Dear colleague,

The logarithmic drift law for a tunnel junction assumes that the density of defect barriers is flat from zero energy up to a cutoff. Replace the flat density by a sloping one and the drift gains a term in the square of the logarithm. For the model of your 125 °C read-bias test set out below, that term adds 15.2 % to the drift, yet the slope against $\ln t$ changes by 3.77 % between 10³ s and 10⁶ s. A nearly straight plot can therefore hide a larger error in the total.

**The model**

Hold the junction in one magnetic state, at fixed temperature $T$ and read bias. Its barrier contains independent defects, each of which rearranges once, irreversibly, at the rate $\nu e^{-E/kT}$. Here $E$ is the activation energy at the read bias, and $g(E)\,dE$ counts the defects initially present in $dE$. Each completed event adds $d$ to the conductance ratio $G/G_0$. The average fractional conductance change is then

$$D(t)=d\int_0^{E_c} g(E)\left[1-\exp\left(-\nu t\,e^{-E/kT}\right)\right]dE .$$

A positive $D$ means a falling resistance: the average conductance corresponds to $R/R_0=1/(1+D)$.

**Where flatness enters**

Flatness lets $g$ leave the integral as a constant $g_0$. To see what this costs, keep the next term of an expansion in energy:

$$g(E)=g_0\left(1+\frac{E}{W}\right),\qquad 0<E<E_c .$$

The energy $W$ may have either sign, provided $g$ stays positive up to $E_c$. The flat case is $1/W=0$.

With $x=E/kT$ and $\Lambda=\nu t$, we need two integrals, $n=0$ and $n=1$:

$$J_n=\int_0^\infty x^n\left[1-\exp(-\Lambda e^{-x})\right]dx .$$

Integrate by parts and substitute $u=\Lambda e^{-x}$:

$$J_n=\frac{1}{n+1}\int_0^{\Lambda}(\ln\Lambda-\ln u)^{n+1}e^{-u}\,du .$$

For $\Lambda\gg1$ the upper limit may be taken to infinity. The averages of $\ln u$ and $\ln^2u$ over $e^{-u}$ are $-\gamma$ and $\gamma^2+\pi^2/6$, where $\gamma$ = 0.577 is Euler's constant. Writing $L=\ln(\nu t)+\gamma$,

$$J_0=L,\qquad J_1=\frac12\left(L^2+\frac{\pi^2}{6}\right).$$

The cutoff sits at $x_c=E_c/kT$. Because $1-e^{-u}\le u$, the parts of $J_0$ and $J_1$ above it are at most $\Lambda e^{-x_c}$ and $\Lambda(1+x_c)e^{-x_c}$. When both are small compared with 1, we may drop them and obtain

$$D(t)=d\,g_0kT\left[L+\frac{kT}{2W}\left(L^2+\frac{\pi^2}{6}\right)\right].$$

The first term is the familiar law. The second is the correction for a sloping density. Relative to the first, it is

$$\frac{kT}{2W}\left(L+\frac{\pi^2}{6L}\right).$$

**How large it is in your test**

I assume an attempt rate of 10¹³ s⁻¹, a cutoff of 2.5 eV and a slope energy $W$ of 5 eV. For the amplitude I assume $g_0$ = 200 defects per eV and $d$ = 10⁻⁴. These are model parameters, so the results belong to the model.

At 10⁶ s, $L$ is 44.3 and $kTL$ is 1.52 eV. The conditions hold: $\nu t$ is already 1.00 × 10¹⁶ at 10³ s, and the larger cutoff bound is 1.7 × 10⁻¹¹ at 10⁶ s.

| Quantity at 10⁶ s | Flat density | Sloping density |
|---|---|---|
| Conductance rise | 3.04 % | 3.50 % |
| Resistance fall | 2.95 % | 3.39 % |

Reversing the sign of $W$ reverses the correction to $D$ and leaves its magnitude unchanged.

**What your plot can tell you**

Differentiate the result:

$$S(t)=\frac{dD}{d\ln t}=d\,g_0kT\left(1+\frac{kTL}{W}\right)=d\,kT\,g(kTL).$$

The local slope thus reads the density at the energy $kTL$. Between 10³ s and 10⁶ s this energy moves from 1.28 eV to 1.52 eV, a short stretch of the range that began at zero. That is why the plot bends so little.

If you took the slope at 10⁶ s and used the flat law to infer the total drift, you would report $S L$. In this model that overestimates $D$ by 13.2 %.

How can the flat law match the late slope and still miss the total drift? The model's $D(t)$ is plotted at 125 °C with $W$ = 5 eV and the other parameters as above, together with the flat law whose constant slope is the value of $S$ at 10⁶ s. Between the two marked times the curves run nearly parallel, but the flat law lies higher, because almost all of the gap has opened earlier.

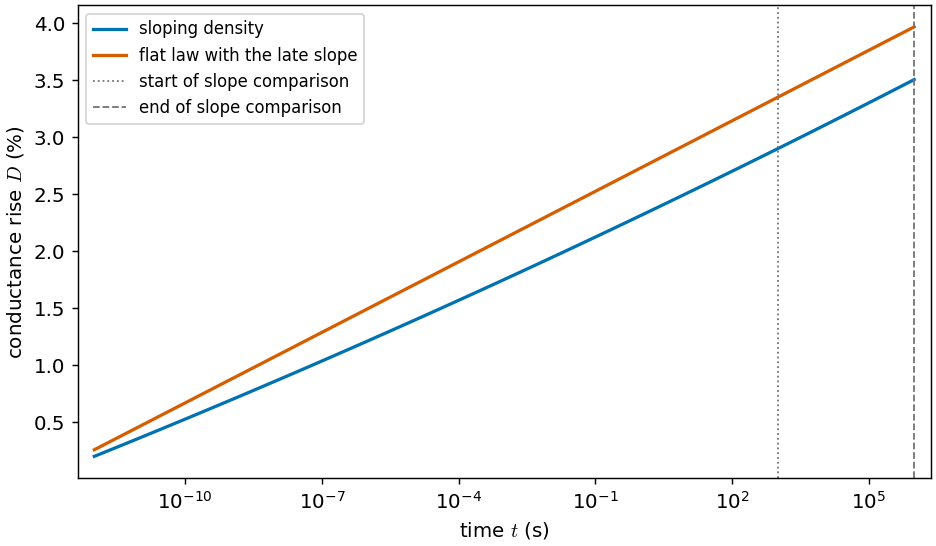

Two local slopes repair the estimate. Let $S_1$ and $S_2$ be measured at $t_1$ and $t_2$, with $L_2$ the value of $L$ at $t_2$. Eliminating $g_0$ and $W$ gives

$$D(t_2)=S_2L_2-\frac{S_2-S_1}{2\ln(t_2/t_1)}\left(L_2^2-\frac{\pi^2}{6}\right).$$

This uses the attempt rate as an input and takes the density to be linear from zero energy through the energies being sampled. Under those premises, the small bend in your plot supplies the correction to the total drift.